\section{The core-polarisation potential and its two-electron dielectric term}

An effective core potential replaces the inner electrons of an atom by a fixed operator acting on the valence electrons, so the core it describes is rigid. In this section each core is allowed to respond to the electric field of the charges outside it, and the response is eliminated by perturbation theory. What remains is an additional potential in the valence Hamiltonian. Because it is quadratic in the total field, it contains a two-electron term that modifies the Coulomb repulsion.

\subsection{Premises and notation}

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr ($a_0$), energies in hartree and polarisabilities in $a_0^3$. Core $c$ consists of a nucleus of charge $Z_c$ fixed at $\mathbf R_c$ and $n_c$ electrons; its net charge is $Q_c=Z_c-n_c$. The $N$ valence electrons are at $\mathbf r_i$. Relative vectors point away from the core under consideration:
\begin{equation}
\mathbf r_{ci}=\mathbf r_i-\mathbf R_c,\qquad
\mathbf R_{cc'}=\mathbf R_{c'}-\mathbf R_c .
\end{equation}
With rigid cores the valence Hamiltonian is
\begin{equation}
H_0=\sum_i\Big[-\tfrac12\nabla_i^2+\sum_c\Big(-\frac{Q_c}{r_{ci}}+U_c(i)\Big)\Big]
+\sum_{i<j}\frac1{r_{ij}}+\sum_{c<c'}\frac{Q_cQ_{c'}}{R_{cc'}},
\label{eq:H0}
\end{equation}
where $U_c$ is the short-range part of the effective core potential. The correction to $H_0$ is derived from six premises.
\begin{enumerate}
\item Core and valence electrons form separate groups. Exchange and orthogonality between the groups are represented by $U_c$, which polarisation leaves unchanged.
\item The Hamiltonian of an isolated core, which may include relativistic terms, commutes with rotations and with inversion. Its ground state is a nondegenerate closed shell, rotationally invariant and of definite parity, with a gap to the excited states.
\item The core follows the valence electrons adiabatically. Its energy is computed with their positions held fixed, and the action of the valence kinetic energy on the core state is dropped.
\item The valence electrons and the other cores act on a core as point charges lying outside it, and their potential is expanded to first order about its nucleus. Higher multipoles, and the coupling between the dipoles of two different cores, are omitted.
\item The matrix elements of the coupling are small compared with the core excitation energies, and the energy is taken to second order.
\item Where a valence electron enters a core, its field is damped by a cut-off function, defined below.
\end{enumerate}

\subsection{Coupling of a core to the outside charges}

Let the outside charges $q_j$ lie at positions $\mathbf x_j$ measured from nucleus $c$. At a point $\mathbf s$ in the core they produce the potential $\phi_c(\mathbf s)=\sum_j q_j/|\mathbf x_j-\mathbf s|$. For $s<x$,
\begin{equation}
\frac1{|\mathbf x-\mathbf s|}=\frac1x+\frac{\mathbf s\cdot\mathbf x}{x^3}+O\!\left(\frac{s^2}{x^3}\right),
\end{equation}
so that by premise 4
\begin{equation}
\phi_c(\mathbf s)=\phi_c(\mathbf 0)-\mathbf s\cdot\mathbf f_c,\qquad
\mathbf f_c=-\sum_j q_j\frac{\mathbf x_j}{x_j^3}.
\end{equation}
The vector $\mathbf f_c=-\nabla\phi_c$ is the electric field at the nucleus. Inserting $q_j=-1$ for the valence electrons and $q_j=Q_{c'}$ for the other cores gives
\begin{equation}
\mathbf f_c=\sum_i\frac{\mathbf r_{ci}}{r_{ci}^3}-\sum_{c'\ne c}Q_{c'}\frac{\mathbf R_{cc'}}{R_{cc'}^3}.
\label{eq:barefield}
\end{equation}
The field points towards an electron and away from a positive core.

With the core electrons at $\mathbf s_k$, the energy of the core in the potential $\phi_c$ is
\begin{equation}
Z_c\phi_c(\mathbf 0)-\sum_k\phi_c(\mathbf s_k)=Q_c\phi_c(\mathbf 0)-\mathbf d_c\cdot\mathbf f_c,
\qquad \mathbf d_c=-\sum_k\mathbf s_k ,
\end{equation}
where $\mathbf d_c$ is the dipole operator of the core. The term $Q_c\phi_c(\mathbf 0)$ consists of the Coulomb energies $-Q_c/r_{ci}$ and $Q_cQ_{c'}/R_{cc'}$, which Eq.~\eqref{eq:H0} already contains, once for each pair. The new coupling is therefore
\begin{equation}
H'=-\sum_c\mathbf d_c\cdot\mathbf f_c .
\label{eq:coupling}
\end{equation}
By premise 3, each $\mathbf f_c$ is an ordinary vector, not an operator, while the core problem is solved.

\subsection{Second-order energy}

Consider first one core, and drop its label. Let $|n\rangle$ and $E_n$ be its eigenstates and energies, with $n=0$ the ground state. The operator $\mathbf d$ is odd under inversion and $|0\rangle$ has definite parity. Hence $\langle0|\mathbf d|0\rangle=0$, and the first-order energy vanishes. Define
\begin{equation}
G=\sum_{n\ne0}\frac{|n\rangle\langle n|}{E_n-E_0},
\end{equation}
where the sum includes the continuum. Rayleigh--Schr\"odinger perturbation theory gives the first-order change of the state and the second-order energy as
\begin{equation}
|\delta\rangle=G\,(\mathbf d\cdot\mathbf f)|0\rangle,\qquad
E^{(2)}=-\langle0|(\mathbf d\cdot\mathbf f)\,G\,(\mathbf d\cdot\mathbf f)|0\rangle
=-\tfrac12\sum_{\mu\nu}\alpha_{\mu\nu}f_\mu f_\nu ,
\end{equation}
with $\alpha_{\mu\nu}=2\langle0|d_\mu Gd_\nu|0\rangle$ for Cartesian components $\mu,\nu$.

By premise 2, both $|0\rangle$ and $G$ are unchanged by rotations, while $\mathbf d$ transforms as a vector. The tensor $\alpha_{\mu\nu}$ is thus invariant under every rotation and must be a multiple of the unit tensor, $\alpha_{\mu\nu}=\alpha\,\delta_{\mu\nu}$. Taking one third of the trace identifies the static dipole polarisability, and the energy follows:
\begin{equation}
\alpha=\frac23\sum_{n\ne0}\frac{|\langle n|\mathbf d|0\rangle|^2}{E_n-E_0}>0,\qquad
E^{(2)}=-\tfrac12\alpha\,\mathbf f\cdot\mathbf f .
\label{eq:E2}
\end{equation}

The factor $\tfrac12$ can be traced to two contributions. The induced dipole is
\begin{equation}
\mathbf p=2\,\mathrm{Re}\,\langle0|\mathbf d|\delta\rangle=\alpha\mathbf f ,
\label{eq:induced}
\end{equation}
and its energy in the field is $-\mathbf p\cdot\mathbf f=-\alpha f^2$. Distorting the core raises its internal energy by $\sum_{n\ne0}(E_n-E_0)|\langle n|\delta\rangle|^2=\tfrac12\alpha f^2$. The two add up to Eq.~\eqref{eq:E2}.

For several cores the unperturbed states are products of single-core states. Since every $\mathbf d_c$ has zero ground-state expectation value, the term $-\mathbf d_c\cdot\mathbf f_c$ in Eq.~\eqref{eq:coupling} connects the product ground state to states in which core $c$ is excited and all other cores are unexcited. Different terms reach different intermediate states, so the second-order sum contains no products of matrix elements from two cores. The energies add:
\begin{equation}
V_{\mathrm{CPP}}=-\tfrac12\sum_c\alpha_c\,\mathbf f_c\cdot\mathbf f_c .
\label{eq:cpp}
\end{equation}
This energy depends on the valence coordinates. By premise 3 it acts as a potential for the valence electrons, the core-polarisation potential, and the valence Hamiltonian becomes $H_0+V_{\mathrm{CPP}}$.

\subsection{The cut-off}

For one electron and one core, Eqs.~\eqref{eq:barefield} and \eqref{eq:cpp} give $-\alpha/(2r^4)$. This form cannot be kept down to $r=0$. To see why, take a smooth normalised function $\psi$ that vanishes near the origin and beyond some finite radius, and contract it to $\psi_\lambda(\mathbf r)=\lambda^{3/2}\psi(\lambda\mathbf r)$. Its kinetic energy scales as $\lambda^2$ and its Coulomb energy as $\lambda$, and a potential $U_c$ no more singular than $r^{-2}$ contributes at most a multiple of $\lambda^2$. The polarisation energy is negative and scales as $\lambda^4$. The total tends to $-\infty$ as $\lambda\to\infty$, so the Hamiltonian has no lower bound.

The divergence arises inside the core, where the condition $s<x$ of the multipole expansion is violated. Following premise 6, we multiply the field of each electron by a function $w_c(r)$ that rises from zero at the nucleus to one far from it:
\begin{equation}
\mathbf f_c=\sum_i\mathbf g_c(\mathbf r_{ci})+\mathbf F_c,\qquad
\mathbf g_c(\mathbf r)=\frac{\mathbf r\,w_c(r)}{r^3},\qquad
\mathbf F_c=-\sum_{c'\ne c}Q_{c'}\frac{\mathbf R_{cc'}}{R_{cc'}^3}.
\label{eq:field}
\end{equation}
The field $\mathbf F_c$ of the other cores is left undamped, because the cores are taken not to overlap. The form of $w_c$ is part of the definition of the model. We choose
\begin{equation}
w_c(r)=\big(1-e^{-r^2/\rho_c^2}\big)^2 ,
\label{eq:w}
\end{equation}
with a cut-off radius $\rho_c$ for each core.

Put $t=r^2/\rho_c^2$. Then $1-w_c=2e^{-t}-e^{-2t}\le2e^{-t}$, so the undamped field is recovered for $r\gg\rho_c$. Also $0\le1-e^{-t}\le\min(1,t)$, which gives $w_c\le t$ and hence $|\mathbf g_c|\le\rho_c^{-2}$. It follows that
\begin{equation}
-\tfrac12\sum_c\alpha_c\Big(\frac N{\rho_c^2}+|\mathbf F_c|\Big)^2\le V_{\mathrm{CPP}}\le0 .
\end{equation}
The lower bound removes the collapse. The upper bound holds because the cut-off acts on the field, which leaves Eq.~\eqref{eq:cpp} a negative sum of squares.

\subsection{Expansion of the square}

Write $\mathbf g_{ci}=\mathbf g_c(\mathbf r_{ci})$. In the square of Eq.~\eqref{eq:field}, the double sum over electrons has diagonal terms $i=j$ and off-diagonal terms, in which each pair occurs twice:
\begin{equation}
\mathbf f_c\cdot\mathbf f_c=\sum_i|\mathbf g_{ci}|^2+2\sum_{i<j}\mathbf g_{ci}\cdot\mathbf g_{cj}
+2\sum_i\mathbf g_{ci}\cdot\mathbf F_c+|\mathbf F_c|^2 .
\end{equation}
Multiplying by $-\alpha_c/2$ and summing over cores gives, under premises 1--6,
\begin{equation}
V_{\mathrm{CPP}}=V_1+V_2+V_{\mathrm{ec}}+V_{\mathrm{cc}},
\label{eq:four}
\end{equation}
where
\begin{align}
V_1&=-\sum_c\sum_i\frac{\alpha_c\,w_c(r_{ci})^2}{2r_{ci}^4},\label{eq:V1}\\
V_2&=-\sum_c\sum_{i<j}\alpha_c\,\frac{\mathbf r_{ci}\cdot\mathbf r_{cj}}{r_{ci}^3r_{cj}^3}\,w_c(r_{ci})\,w_c(r_{cj}),\label{eq:V2}\\
V_{\mathrm{ec}}&=+\sum_c\sum_{c'\ne c}\sum_i\alpha_cQ_{c'}\,\frac{\mathbf r_{ci}\cdot\mathbf R_{cc'}}{r_{ci}^3R_{cc'}^3}\,w_c(r_{ci}),\label{eq:Vec}\\
V_{\mathrm{cc}}&=-\tfrac12\sum_c\alpha_c\Big|\sum_{c'\ne c}Q_{c'}\frac{\mathbf R_{cc'}}{R_{cc'}^3}\Big|^2 .\label{eq:Vcc}
\end{align}

The term $V_1$ is the attraction of each electron to the dipole that it induces itself; the cut-off enters it squared. The term $V_2$ is a two-electron operator with one cut-off factor for each electron. The cross term $V_{\mathrm{ec}}$ is a one-electron operator, each summand of which depends on the positions of two cores. The summand $(c,c',i)$ is positive when $Q_{c'}>0$ and $\mathbf r_{ci}\cdot\mathbf R_{cc'}>0$, because the fields of electron $i$ and core $c'$ at core $c$ then have a negative scalar product. Finally, $V_{\mathrm{cc}}$ contains no electronic coordinate and lowers the core--core energy by $\tfrac12\sum_c\alpha_c|\mathbf F_c|^2$. For two cores $A$ and $B$ a distance $R$ apart it is
\begin{equation}
V_{\mathrm{cc}}=-\frac{\alpha_AQ_B^2+\alpha_BQ_A^2}{2R^4},
\end{equation}
in which each polarisability is paired with the charge of the other core.

\subsection{The dielectric term}

Take one core at the origin and two electrons whose position vectors enclose the angle $\theta_{12}$. Their contribution to Eq.~\eqref{eq:V2} is
\begin{equation}
v(1,2)=-\alpha\,\mathbf g(\mathbf r_1)\cdot\mathbf g(\mathbf r_2)
=-\alpha\,\frac{w(r_1)\,w(r_2)}{r_1^2r_2^2}\cos\theta_{12}.
\label{eq:pair}
\end{equation}
By Eq.~\eqref{eq:induced}, electron 1 induces the dipole $\alpha\mathbf g(\mathbf r_1)$, and $v$ is the energy of that dipole in the field of electron 2. For $\theta_{12}<\pi/2$ it reduces the repulsion of the electrons, and for $\theta_{12}>\pi/2$ it increases it. If $\mathbf r_2=-\mathbf r_1$, the two fields cancel and the core is unpolarised. In this configuration $v=+\alpha w^2/r^4$ removes the two attractions $-\alpha w^2/(2r^4)$ contained in $V_1$.

The polarisation energy $V_1+V_2$ and its two parts are plotted against the position $z_2$ of electron 2 on the line through the nucleus and electron 1, which is held at $z_1=2.0\,a_0$, for a core with the assumed values $\alpha=1.0\,a_0^3$ and $\rho=1.0\,a_0$. The term $V_1$ is the same on both sides of the core, whereas $V_2$ changes sign: it deepens the well on the side of electron 1 and opposes it on the far side. The sum is never positive, and it reaches zero where the two fields cancel, at $z_2=-z_1$ and once more inside the core, where the cut-off weakens the field of electron 2.

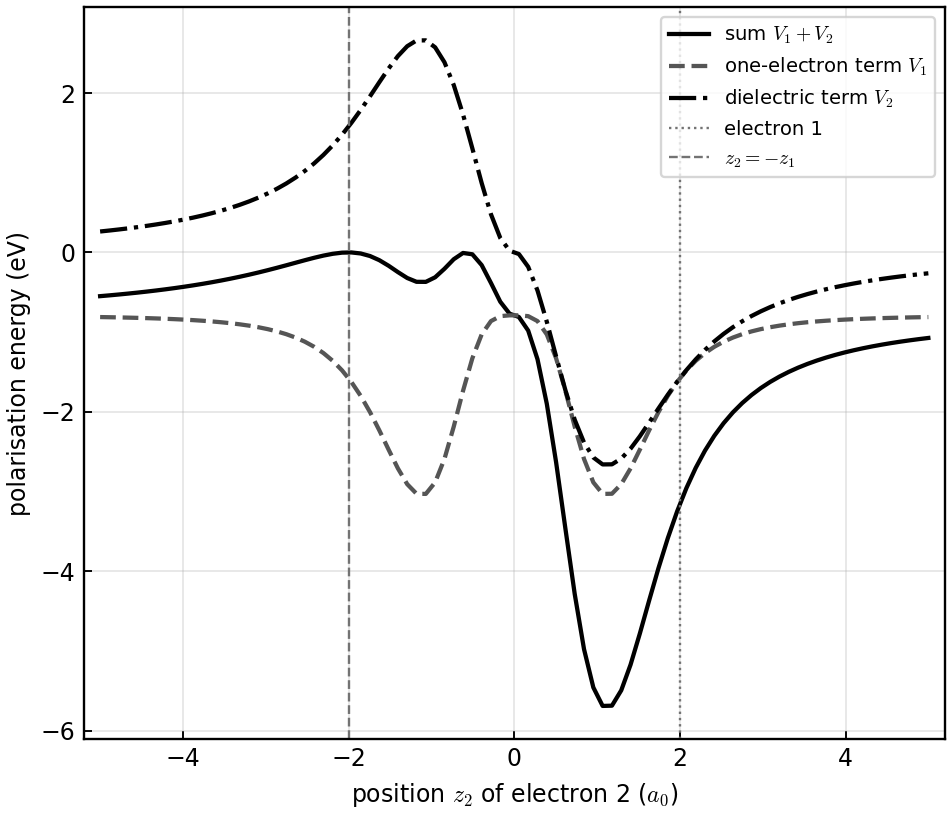

Equation~\eqref{eq:pair} is a sum of three products of one-electron operators. Its matrix elements between orbitals $\chi_1,\dots,\chi_4$ therefore factorise:
\begin{equation}
\langle\chi_1(1)\chi_2(2)|v|\chi_3(1)\chi_4(2)\rangle
=-\alpha\,\langle\chi_1|\mathbf g|\chi_3\rangle\cdot\langle\chi_2|\mathbf g|\chi_4\rangle .
\label{eq:factor}
\end{equation}
Since $\mathbf g$ is odd under inversion about the core, the expectation value of $v$ vanishes for two electrons in one orbital of definite parity about that core.

To show that $V_2$ describes dielectric screening, distribute identical cores at positions $\mathbf X$ with uniform number density $\mathcal N$, set $w=1$, and add up their pair terms:
\begin{equation}
\bar v=-\mathcal N\alpha\int d^3X\,
\frac{(\mathbf X-\mathbf r_1)\cdot(\mathbf X-\mathbf r_2)}{|\mathbf X-\mathbf r_1|^3\,|\mathbf X-\mathbf r_2|^3}.
\end{equation}
Place the origin at $\mathbf r_1$ and divide space into spherical shells of radius $X$, with surface element $dS$ and outward normal $\hat{\mathbf X}$. Then
\begin{equation}
\bar v=-\mathcal N\alpha\int_0^\infty\frac{dX}{X^2}\oint dS\;
\hat{\mathbf X}\cdot\frac{\mathbf X-\mathbf r_2}{|\mathbf X-\mathbf r_2|^3}.
\end{equation}
The surface integral is the flux of the field of a unit charge at $\mathbf r_2$. By Gauss's law it is $4\pi$ for $X>r_{12}$ and zero for $X<r_{12}$. The radial integral is therefore $4\pi/r_{12}$, and the total interaction of the electrons becomes
\begin{equation}
\frac1{r_{12}}+\bar v=\frac{1-4\pi\mathcal N\alpha}{r_{12}} .
\label{eq:screen}
\end{equation}
To first order in $\mathcal N\alpha$, the same medium acquires the polarisation $\mathcal N\alpha\mathbf f$ in a field $\mathbf f$, so its dielectric constant is $\varepsilon=1+4\pi\mathcal N\alpha$. To this order Eq.~\eqref{eq:screen} equals $1/(\varepsilon r_{12})$. The operator $V_2$ is thus the contribution of the individual cores to dielectric screening, and we call it the dielectric term.

\subsection{Separation into neutral atoms}

The four terms cancel in part when a molecule separates into neutral atoms. Take two cores with $Q_A=Q_B=1$ and two electrons, and let $\mathbf e_c$ be the unit vector from core $c$ towards the other core, so that $\mathbf F_c=-\mathbf e_c/R^2$. Let $R$ grow with $\mathbf r_{A1}$ and $\mathbf r_{B2}$ fixed. Then $\mathbf r_{A2}=R\,\mathbf e_A+\mathbf r_{B2}$, the factor $w_A(r_{A2})$ tends to one faster than any power of $1/R$, and
\begin{equation}
\mathbf g_{A2}=\frac{\mathbf e_A}{R^2}+\frac{\mathbf r_{B2}-3(\mathbf r_{B2}\cdot\mathbf e_A)\,\mathbf e_A}{R^3}+O(R^{-4}).
\end{equation}
The leading term cancels $\mathbf F_A$. The contribution of core $A$ to Eq.~\eqref{eq:cpp} is consequently
\begin{equation}
-\tfrac12\alpha_A|\mathbf g_{A1}|^2
-\alpha_A\,\mathbf g_{A1}\cdot\frac{\mathbf r_{B2}-3(\mathbf r_{B2}\cdot\mathbf e_A)\,\mathbf e_A}{R^3}+O(R^{-4}).
\end{equation}
The first term belongs to the isolated atom $A$. The second is the energy of the induced dipole $\alpha_A\mathbf g_{A1}$ in the field of the instantaneous dipole $-\mathbf r_{B2}$ of atom $B$.

In terms of Eq.~\eqref{eq:four}, two cancellations have occurred. Among the terms without electron 1, the leading parts $-\alpha_A/(2R^4)$ from $V_1$, $+\alpha_A/R^4$ from $V_{\mathrm{ec}}$ and $-\alpha_A/(2R^4)$ from $V_{\mathrm{cc}}$ add up to zero. Among the terms with electron 1, the part $+\alpha_A\mathbf g_{A1}\cdot\mathbf e_A/R^2$ of $V_{\mathrm{ec}}$ is cancelled by the leading part of $V_2$. If the dielectric term were dropped, electron 1 would feel a core polarised by a bare ion, although atom $B$ is neutral.

\subsection{Numerical illustration: a model of LiNa}

We describe LiNa by two valence electrons and two unlike cores, $A=\mathrm{Li}^+$ and $B=\mathrm{Na}^+$, with $Q_A=Q_B=1$. All other parameters are assumed round values, and the results are those of the model. The assumed polarisabilities are $\alpha_A=0.2\,a_0^3$ and $\alpha_B=1.0\,a_0^3$, the assumed cut-off radii are $\rho_A=0.8\,a_0$ and $\rho_B=1.0\,a_0$, and the assumed distance is $R=5.5\,a_0$. The valence state is taken to be a singlet with both electrons in one Gaussian orbital $\chi$, centred at the bond midpoint $\mathbf r_0$:
\begin{equation}
|\chi(\mathbf r)|^2=\frac{e^{-|\mathbf r-\mathbf r_0|^2/b^2}}{\pi^{3/2}b^3},
\end{equation}
with the assumed width $b=3.0\,a_0$. We evaluate $\langle V_{\mathrm{CPP}}\rangle$ in this state.

By axial symmetry the mean field of one electron lies along the bond. Two integrals for each core then suffice, defined by
\begin{equation}
\langle\chi|\,|\mathbf g_c|^2|\chi\rangle=I_c,\qquad
\langle\chi|\mathbf g_c|\chi\rangle=J_c\,\mathbf e_c .
\end{equation}
Use spherical coordinates about core $c$, with $\xi$ the cosine of the angle to $\mathbf e_c$, and put $D=R/2$ and $x=2rD/b^2$. The exponential in the density becomes $e^{-(r^2+D^2)/b^2}e^{x\xi}$. The angular integrals are
\begin{equation}
\int_{-1}^1e^{x\xi}\,d\xi=\frac{2\sinh x}{x},\qquad
\int_{-1}^1\xi\,e^{x\xi}\,d\xi=\frac{2(x\cosh x-\sinh x)}{x^2},
\end{equation}
and they leave
\begin{align}
I_c&=\frac4{\sqrt\pi\,b^3}\int_0^\infty\frac{w_c(r)^2}{r^2}\,e^{-(r^2+D^2)/b^2}\,\frac{\sinh x}{x}\,dr,\\
J_c&=\frac4{\sqrt\pi\,b^3}\int_0^\infty w_c(r)\,e^{-(r^2+D^2)/b^2}\,\frac{x\cosh x-\sinh x}{x^2}\,dr .
\end{align}
Quadrature gives, in atomic units, $I_A=0.0226$, $J_A=0.0441$, $I_B=0.0160$ and $J_B=0.0424$.

In Eqs.~\eqref{eq:V1} and \eqref{eq:Vec} the two electrons contribute equally, and Eq.~\eqref{eq:factor} gives the single pair term. The expectation values, in meV, are as follows.
\begin{center}
\begin{tabular}{llrrr}
\hline
Term & Contribution of core $c$ & Core $A$ & Core $B$ & Sum\\
\hline
$V_1$ & $-\alpha_cI_c$ & $-122.9$ & $-434.7$ & $-557.6$\\
$V_2$ & $-\alpha_cJ_c^2$ & $-10.6$ & $-48.8$ & $-59.4$\\
$V_{\mathrm{ec}}$ & $+2\alpha_cJ_c/R^2$ & $15.9$ & $76.2$ & $92.1$\\
$V_{\mathrm{cc}}$ & $-\alpha_c/(2R^4)$ & $-3.0$ & $-14.9$ & $-17.8$\\
\hline
$V_{\mathrm{CPP}}$ & & $-120.5$ & $-422.2$ & $-542.7$\\
\hline
\end{tabular}
\end{center}
The more polarisable core $B$ supplies 78\,\% of the total. The dielectric term is nonzero because the orbital is centred off both cores, and it makes up 11\,\% of the total. In this state the positive cross term outweighs it.

The dielectric term can also be compared with the repulsion that it screens. The separation $\mathbf r_1-\mathbf r_2$ has the Gaussian distribution $(2\pi b^2)^{-3/2}e^{-r_{12}^2/(2b^2)}$, so $\langle1/r_{12}\rangle=\sqrt{2/\pi}/b$, which is 7.24 eV. The two cores reduce this repulsion by 0.82\,\%.

Finally, the four contributions can be regrouped as
\begin{equation}
\langle V_{\mathrm{CPP}}\rangle=-\tfrac12\sum_c\alpha_c\Big(2J_c-\frac1{R^2}\Big)^2-\sum_c\alpha_c\big(I_c-J_c^2\big).
\end{equation}
The first sum is the energy of the cores in the mean fields $\langle\mathbf f_c\rangle=(2J_c-R^{-2})\,\mathbf e_c$, and it contributes $-44.6$ meV. The second contains the variance of the field, $\langle|\mathbf f_c|^2\rangle-|\langle\mathbf f_c\rangle|^2=2(I_c-J_c^2)$, and contributes $-498.1$ meV. It arises because the induced dipoles follow the instantaneous positions of the electrons, and is therefore a core--valence correlation energy. In this model it accounts for 92\,\% of the polarisation energy.